Appendix. The Pekar product ansatz and its energy at weak coupling

1. Premises and units

One electron of band mass m moves in a polar crystal with a parabolic band and one longitudinal optical (LO) phonon branch of constant frequency ω. The electron couples linearly to the phonons. The lattice is a continuum, so phonon wave vectors k have no upper cutoff. They are the nonzero vectors allowed by a periodic box, whose volume tends to infinity at the end. Energies are counted from the band minimum, the phonon zero-point energy is omitted, and the ground state at zero temperature is sought.

With static and high-frequency relative permittivities ε_s and ε_∞ and vacuum permittivity ε_v, the squared coupling in SI units is

|V_k|² = [e² ħω / (2 ε_v × volume × k²)] (1/ε_∞ − 1/ε_s).

Take ħω as the unit of energy and ℓ = √(ħ/(2mω)) as the unit of length. Since ħ²/(2mℓ²) = ħω, the kinetic energy becomes p² with p = −i∇. In these units, with Ω the box volume, the Fröhlich Hamiltonian reads

H = p² + Σ a_k† a_k + Σ (V_k a_k e^(ik·r) + h.c.),
|V_k|² = 4πα/(Ω k²).   (1)

Dividing the SI coupling by (ħω)² and expressing k and the volume through ℓ identifies the coupling constant:

α = e² (1/ε_∞ − 1/ε_s) / (8π ε_v ħω ℓ).   (2)

The variational principle states that ⟨H⟩ in any normalised trial state is an upper bound on the ground-state energy E₀.

2. Elimination of the phonons

The product ansatz is ψ(r) ⊗ |F⟩, with ψ a normalised electron function of finite kinetic energy and |F⟩ a normalised phonon state. Define

T = ∫ |∇ψ|² d³r,   ρ_k = ∫ |ψ|² e^(ik·r) d³r.

Averaging H over ψ leaves an operator for the phonons alone:

T + Σ [a_k† a_k + V_k ρ_k a_k + V_k* ρ_k* a_k†]
= T + Σ (a_k† + V_k ρ_k)(a_k + V_k* ρ_k*) − Σ |V_k|² |ρ_k|².

The first sum on the second line has the form B†B for each mode, so its expectation value is nonnegative. It vanishes for the coherent state with a_k|F⟩ = f_k|F⟩ and f_k = −V_k* ρ_k*. This coherent state is therefore an optimal phonon factor for the given ψ.

In the limit of infinite volume, Σ becomes Ω∫d³k/(2π)³. The Fourier integral

∫ d³k/(2π)³ (4π/k²) e^(ik·x) = (2/π) ∫₀^∞ sin(kx)/(kx) dk = 1/x

then turns the energy into the Pekar functional

E[ψ] = T − αD,   D = ∬ |ψ(r)|² |ψ(r′)|² / |r − r′| d³r d³r′.   (3)

The electron is attracted by the polarisation that its own density creates.

3. Optimal length scale

Let φ be a normalised function with kinetic integral t and double integral d. The scaled function s^(3/2) φ(sr) is also normalised. One length appears in D and two derivatives appear in T, so T = s²t and D = sd. Completing the square gives

s²t − αsd = t [s − αd/(2t)]² − α²d²/(4t).

The minimum over s is thus

E = −Cα²,   C = d²/(4t).   (4)

The shape of φ fixes C, and the coupling fixes the scale s = αd/(2t).

4. Three trial functions

For a spherical density ρ = |φ|², the angular average of 1/|r − r′| is one over the larger radius. The two orderings of the radii contribute equally, hence

d = 2 ∫₀^∞ 4πr ρ(r) Q(r) dr,   Q(r) = ∫₀^r 4πy² ρ(y) dy.   (5)

Exponential. Take φ = e^(−r)/√π. Then |∇φ|² = φ², so t = 1. The enclosed norm is Q = 1 − e^(−2r)(1 + 2r + 2r²), and (5) gives

d = 8 ∫₀^∞ r e^(−2r) Q dr = 8 (1/4 − 1/16 − 1/16 − 3/64) = 5/8.

Equation (4) yields E = −25α²/256 = −0.09766 α².

Gaussian. Take φ = π^(−3/4) e^(−r²/2). Then |∇φ|² = r²φ², so t = ⟨r²⟩ = 3/2. Its density has the transform ρ_k = e^(−k²/4). The Fourier form of D gives

d = (2/π) ∫₀^∞ e^(−k²/2) dk = √(2/π).

Equation (4) yields E = −α²/(3π) = −0.1061 α².

Three-term function. Take φ proportional to (1 + x + βx²)e^(−x), where x is the radius. Put g(x) = (1 + x + βx²)e^(−x). Its derivative is g′ = [(2β − 1)x − βx²]e^(−x). Term-by-term integration with ∫₀^∞ x^j e^(−2x) dx = j!/2^(j+1) gives

n = ∫₀^∞ x² g² dx = (14 + 42β + 45β²)/8,
∫₀^∞ x² g′² dx = 3(2 + 2β + 3β²)/8.

The ratio of the second integral to the first is

t = 3(2 + 2β + 3β²)/(14 + 42β + 45β²).

With ρ = g²/(4πn), equation (5) becomes

d = (2/n²) ∫₀^∞ x g(x)² [∫₀^x y² g(y)² dy] dx.

Put f(y) = y²(1 + y + βy²)², a polynomial of degree six in y. Repeated integration by parts gives the inner integral as

∫₀^x f(y) e^(−2y) dy = n − e^(−2x) P(x),   P(x) = Σ f^(j)(x)/2^(j+1),

where f^(j) is the j-th derivative and j runs from 0 to 6. Hence

d = (2/n²) ∫₀^∞ x g(x)² [n − e^(−2x) P(x)] dx.

This integral is a polynomial of degree four in β, whose coefficients are evaluated by numerical integration over x.

Numerical maximisation of d²/(4t) over 0 ≤ β ≤ 1 gives β = 0.452, t = 0.2502 and d = 0.3295. The optimised energy is

E = −0.1085 α².   (6)

This is the lowest of the three trial energies.

5. A floor for every product state

The three results are upper bounds on the infimum of (3). A lower bound on that infimum follows from the Coulomb ground-state energy. For λ > 0, the operator −∇² − λ/x in three dimensions has the ground state e^(−λx/2) and satisfies

−∇² − λ/x ≥ −λ²/4.   (7)

Apply this to the two-coordinate function ψ(r)ψ(r′), with relative coordinate x = r − r′ and conjugate momentum p_x = (p − p′)/2. Its mean square is

⟨p_x²⟩ = (2T − 2|⟨p⟩|²)/4 ≤ T/2.

The mean of 1/|r − r′| in the same function is D. Taking the expectation value of (7) at fixed centre (r + r′)/2 and integrating over the centre gives

T/2 − λD ≥ −λ²/4,   or   D ≤ T/(2λ) + λ/4.

The choice λ = √(2T) gives D ≤ √(T/2). Therefore

E[ψ] ≥ T − α√(T/2) = [√T − α/(2√2)]² − α²/8 ≥ −α²/8.   (8)

Since the coherent state was optimal among all phonon factors, (8) holds for every product of an electron state and a phonon state. Writing the infimum as −C_P α², equations (6) and (8) enclose its coefficient:

0.1085 ≤ C_P ≤ 1/8.   (9)

The lower limit in (9) is the numerical value from (6), printed in rounded form.

6. The translation-invariant bound

Let K = Σ k a_k† a_k be the phonon momentum and S = exp(−i r·K). This unitary operator gives

S† p S = p − K,   S† a_k S = a_k e^(−ik·r).

The phase of the second relation cancels the factor e^(ik·r) in (1), so

S† H S = (p − K)² + Σ a_k† a_k + Σ (V_k a_k + V_k* a_k†).

The electron coordinate has disappeared, and p is now the conserved total momentum. Choose the constant electron function, for which p = 0, times a coherent state with amplitudes f_k. Let |f_k| depend on the magnitude of k alone.

In a coherent state the occupation numbers of different modes are independent, and each has variance |f_k|². Hence

⟨K²⟩ = |Σ k|f_k|²|² + Σ k²|f_k|² = Σ k²|f_k|²,

because the first sum vanishes by symmetry. The energy is

Σ [(1 + k²)|f_k|² + V_k f_k + V_k* f_k*].

Completing the square gives f_k = −V_k*/(1 + k²), which has the assumed symmetry. The energy at this choice is −Σ |V_k|²/(1 + k²). In the limit of infinite volume,

E₀ ≤ −∫ d³k/(2π)³ 4πα/[k²(1 + k²)] = −(2α/π) ∫₀^∞ dk/(1 + k²) = −α.   (10)

The trial state is the transformed state S applied to this product. In the original coordinates the phonon amplitudes carry the factor e^(−ik·r), so the polarisation follows the electron coordinate.

7. Comparison of the two bounds

A trial energy −Cα² lies above −α when α < 1/C. The limits for the three functions are

exponential: α < 10.24,
Gaussian: α < 9.425,
three-term function: α < 9.216.

All three energies lie above the translation-invariant bound below the last of these couplings. By (8), the same holds for every product state when 0 < α < 8. In that range, (8) and (10) also give a minimum error for the product ansatz:

E[ψ] − E₀ ≥ α − α²/8.   (11)

The translation-invariant bound −α runs below the floor for all product states up to α = 8, and below the three-term product energy up to α = 9.216. The plot shows these three energies in units of ħω against α, with the shape parameter of the three-term function fixed at its optimum β = 0.452. For 0 < α < 8, the vertical gap between the floor and the line −α is the minimum error in (11).

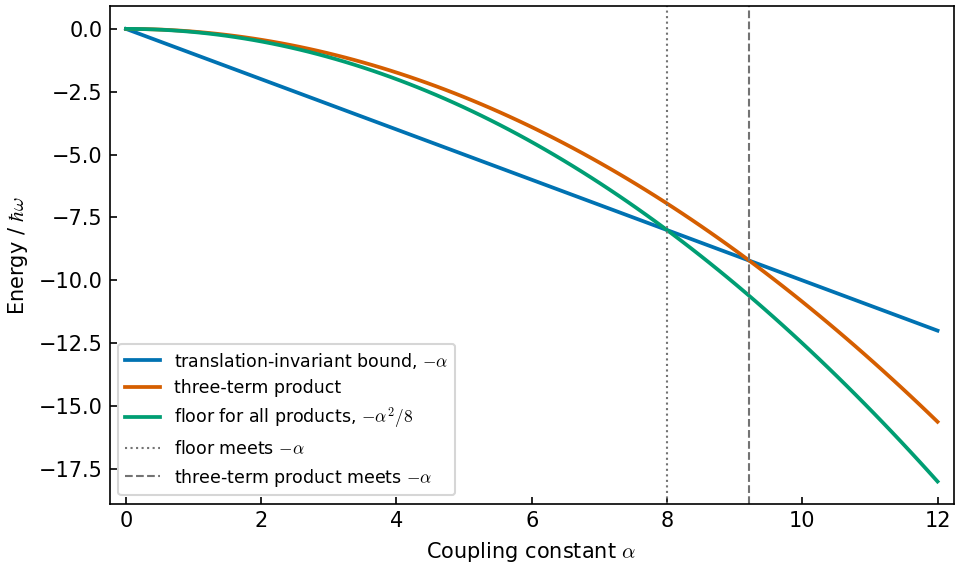

8. Numerical illustration: a CdTe model

The compiled values of Rakita (2019) for zinc-blende CdTe at 300 K are ε_s = 10.2, ε_∞ = 7.2 and an LO wavenumber of 168 cm⁻¹. These serve as fixed parameters of the zero-temperature Hamiltonian. The band mass is an assumed parameter, m = 0.1 electron masses, so the following energies belong to the model.

The phonon energy, h c times the wavenumber, is ħω = 20.8 meV. The length unit is ℓ = 4.28 nm, and (2) gives α = 0.330. The energies are:

exponential product: −0.0106 ħω = −0.222 meV
Gaussian product: −0.0116 ħω = −0.241 meV
three-term product: −0.0118 ħω = −0.246 meV
floor for all products, −α²/8: −0.0136 ħω = −0.284 meV
translation-invariant bound, −α: −0.330 ħω = −6.88 meV

No product state can reach more than the fraction α/8, or 4.13 percent, of the energy lowering already guaranteed by (10). By (11), every product energy lies at least 6.59 meV above the ground-state energy of the model. The product ansatz therefore fails at this coupling for any choice of ψ, while the translation-invariant state supplies the lower upper bound.